# Finite adsorption rate behind a suppressor readsorption front

A reverse pulse strips the suppressor from the sidewall of a cylindrical via of radius $a$. Afterwards suppressor diffuses in from the mouth and adsorbs again. If adsorption is fast, irreversible and dilute, the suppressed part of the sidewall reaches the depth

$$z_0(t)=\sqrt{\frac{D c_0 a t}{G}} .$$

Here $D$ is the diffusivity of the suppressor, $c_0$ its concentration at the mouth, $G$ its saturation coverage in molecules per area, and $t$ the time since the end of the reverse pulse. Depth $z$ is counted from the mouth inwards. The assumption examined here is that adsorption is *fast*.

## Premises

- The whole sidewall is bare at $t=0$, and the mouth stays at $c_0$.
- The radius is constant, the liquid in the via is at rest, and the via is treated as semi-infinite.
- Adsorbed molecules neither desorb nor move along the wall.
- Dissolved suppressor stored in the via is left out of the balance. At concentration $c_0$, a length of via holds $\pi a^2c_0$ dissolved molecules per unit length, against $2\pi aG$ on its saturated wall. The ratio is $S=c_0a/(2G)$, and "dilute" means $S\ll1$.

## Where the assumption enters

With fast adsorption, every molecule that meets bare wall sticks at once. This fixes two things: the coverage is a step, full above the front and zero below it, and the concentration vanishes at the front. Between mouth and front nothing is consumed, so the concentration falls linearly from $c_0$ to zero. The supply through the cross-section covers new wall:

$$\pi a^2\,\frac{Dc_0}{z_0}=2\pi a\,G\,\frac{dz_0}{dt}.$$

Integration from $z_0=0$ gives $z_0^2=Dc_0at/G$, the law above.

Now let adsorption have a finite rate. With fractional coverage $\theta$ and a rate constant $k$ that has the dimension of a velocity,

$$G\,\frac{\partial\theta}{\partial t}=k\,c\,(1-\theta).$$

The fast limit is $k\to\infty$. For finite $k$, molecules pass some bare wall before they stick, and both the step and the condition $c=0$ are lost.

## Transport with a finite rate

Diffusion along the via supplies the wall. A slice of unit length has cross-section $\pi a^2$ and wall area $2\pi a$, so

$$D\,\frac{\partial^2c}{\partial z^2}=\frac{2k}{a}\,c\,(1-\theta).$$

This equation uses one concentration for the whole cross-section. If the wall takes up $q$ molecules per area and time, the radial profile is $c(r)=c(a)+q(a^2-r^2)/(2aD)$ to leading order in $ka/D$. Its mean exceeds the wall value by $qa/(4D)$. Since $q\le k\,c(a)$, the relative excess is at most $ka/(4D)$, and the premise is $ka/(4D)\ll1$.

The two equations combine into one after integration over time. Define the exposure and its scaled form,

$$U(z,t)=\int_0^t c(z,t')\,dt',\qquad v=\frac{kU}{G}.$$

The rate law with $\theta=0$ at $t=0$ gives $\theta=1-e^{-v}$. The right-hand side of the transport equation equals $(2G/a)\,\partial\theta/\partial t$, so its time integral is

$$\ell^2\,\frac{\partial^2v}{\partial z^2}=1-e^{-v},\qquad \ell=\sqrt{\frac{Da}{2k}} .$$

At the mouth $v=\tau$, where

$$\tau=\frac{kc_0t}{G}=\frac{z_0^2}{2\ell^2}.$$

Deep in the via $v$ and its slope vanish. Multiplying by $\partial v/\partial z$ and integrating from great depth gives

$$\ell\,\frac{\partial v}{\partial z}=-\varphi(v),\qquad \varphi(v)=\sqrt{2\,(v-1+e^{-v})}.$$

The sign is negative because exposure decreases with depth. A second integration gives the depth at which the scaled exposure is $v$:

$$z=\ell\int_v^{\tau}\frac{dw}{\varphi(w)} .$$

Differentiating this relation with respect to $\tau$ at fixed $z$ yields the concentration,

$$\frac{c}{c_0}=\frac{\partial v}{\partial\tau}=\frac{\varphi(v)}{\varphi(\tau)} .$$

It satisfies the transport equation: since $\varphi\varphi'=1-e^{-v}$, applying $\ell\,\partial/\partial z=-\varphi\,d/dv$ twice to $\varphi$ gives $\varphi e^{-v}$, which is the required $\varphi(1-\theta)$.

Far ahead of the front $v\ll1$ and $\varphi(v)\approx v$. Coverage and concentration then both decay as $e^{-z/\ell}$. The length $\ell$ is therefore the distance over which suppressor penetrates bare wall.

## The first correction

A smooth front has no single position, so two measures are needed.

**Total uptake.** Let $Z$ be the length of fully covered wall that would hold all the adsorbed suppressor:

$$Z=\int_0^\infty\theta\,dz=\ell^2\int_0^\infty\frac{\partial^2v}{\partial z^2}\,dz=\ell\,\varphi(\tau).$$

Written with $z_0$, this is

$$Z^2=z_0^2-2\ell^2\left(1-e^{-\tau}\right).$$

For $\tau\gg1$ the first correction is

$$Z\simeq z_0-\frac{\ell^2}{z_0}.$$

It is of second order in $\ell/z_0$. In the opposite limit $\tau\ll1$, the result becomes $Z\simeq\ell\tau$, so uptake starts linearly in time instead of as $\sqrt t$.

**Position of a given coverage.** Let $z_\theta$ be the depth at which the coverage is $\theta$, with $v_\theta=-\ln(1-\theta)<\tau$. Since $\varphi'=(1-e^{-w})/\varphi$ and $\varphi(0)=0$,

$$\frac{Z}{\ell}=\varphi(\tau)=\varphi(v_\theta)+\int_{v_\theta}^{\tau}\frac{1-e^{-w}}{\varphi(w)}\,dw .$$

Subtracting this from the integral for $z_\theta/\ell$ leaves

$$\frac{z_\theta-Z}{\ell}=\int_{v_\theta}^{\tau}\frac{e^{-w}}{\varphi(w)}\,dw-\varphi(v_\theta).$$

The upper limit may be moved to infinity at the cost of less than $e^{-\tau}/\varphi(\tau)$, because $\varphi$ increases with $w$. This defines a number that depends on the chosen coverage alone,

$$B_\theta=\int_{v_\theta}^{\infty}\frac{e^{-w}}{\varphi(w)}\,dw-\varphi(v_\theta),$$

and the first correction to the position is

$$z_\theta\simeq z_0+B_\theta\,\ell .$$

This correction is of first order in $\ell/z_0$. The next term is the shift $-\ell^2/z_0$ of the uptake, common to all coverages. A finite rate thus spreads the front in first order, while it reduces the adsorbed amount in second order.

## Size in a copper via

Take a deep copper via of width 1 µm, so that $a=$ 0.5 µm, in an electrolyte with 6 × 10¹⁵ PEG molecules per cm³. The time after the reverse pulse is 20 s. The remaining parameters are assumed for this model: $D=$ 10⁻⁶ cm²/s, $G=$ 6 × 10¹² molecules per cm² and $k=$ 10⁻³ cm/s. The results below belong to the model with these parameters.

The two ratios required to be small are $S=$ 0.0250 and $ka/(4D)=$ 0.0125. The sharp law gives $z_0=$ 10 µm. The penetration length is $\ell=$ 1.58 µm, and $\tau=$ 20.

The uptake length is $Z=$ 9.75 µm, which is 2.53 % below $z_0$. The positions of three coverages are:

| Coverage $\theta$ | $B_\theta$ | $z_0+B_\theta\ell$ (µm) | Full integral $z_\theta$ (µm) |
|---|---:|---:|---:|
| 9/10 | −1.63 | 7.43 | 7.18 |
| 1/2 | −0.161 | 9.75 | 9.49 |
| 1/10 | 1.82 | 12.9 | 12.6 |

The sharp law puts all three at $z_0$. With the finite rate, the fall from nine tenths to one tenth of saturation takes 5.45 µm of sidewall. The one-tenth edge lies deeper than $z_0$ by 28.8 % of $z_0$ in first order. At half coverage the concentration is 0.101 of its mouth value, where the sharp law sets it to zero.

## What this changes for filling

Suppose that the local copper deposition rate decreases as suppressor coverage increases and is otherwise uniform. The sharp law then predicts an active region that begins at $z_0$ and includes the deeper sidewall.

With a finite rate, the active region begins gradually. If wall with at most one tenth of saturation is counted as active, its upper boundary is $z_{1/10}$, not $z_0$. By this one-tenth criterion, the sharp law overstates the length of active sidewall in the example, even though it also overstates the total uptake.

The relative shift of this boundary follows from $z_0=\ell\sqrt{2\tau}$:

$$\frac{B_\theta\ell}{z_0}=\frac{B_\theta}{\sqrt{2\tau}}=B_\theta\sqrt{\frac{G}{2kc_0t}} .$$

Radius and diffusivity cancel. Within the premises, a narrower via sharpens the front in absolute length but leaves its relative width at a given time unchanged. For the shift to fall to a fraction $p$ of $z_0$, the time must be

$$t_p=\frac{G B_\theta^2}{2p^2kc_0}.$$

For the one-tenth edge and $p=1/10$ this is 166 s in the model, when the sharp front would stand at 28.8 µm. "Fast adsorption" is thus a condition on the elapsed time as well as on the rate constant: the mouth must have had $kc_0t/G\gg1$.

Time $t$ since the end of the reverse pulse is the horizontal axis for the two edges of the front and the uptake length, each from the full result and divided by $z_0$, with $a=$ 0.5 µm, $c_0=$ 6 × 10¹⁵ cm⁻³, $D=$ 10⁻⁶ cm²/s, $G=$ 6 × 10¹² cm⁻² and $k=$ 10⁻³ cm/s held fixed. The uptake length soon comes close to the sharp law, while the one-tenth and nine-tenths edges approach it much more slowly, from above and from below.

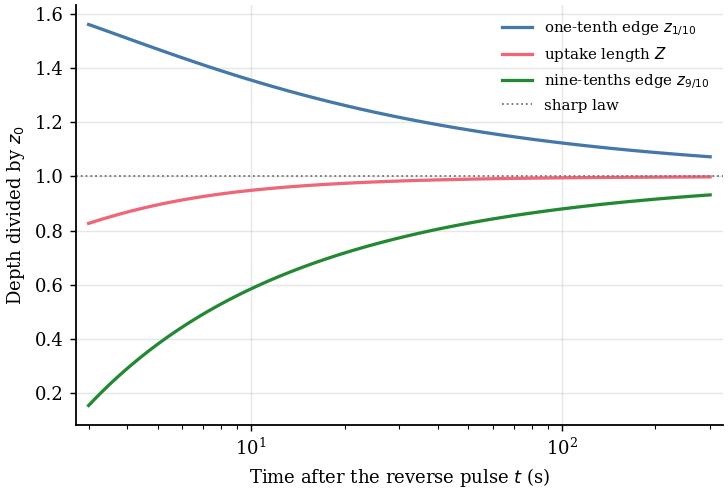

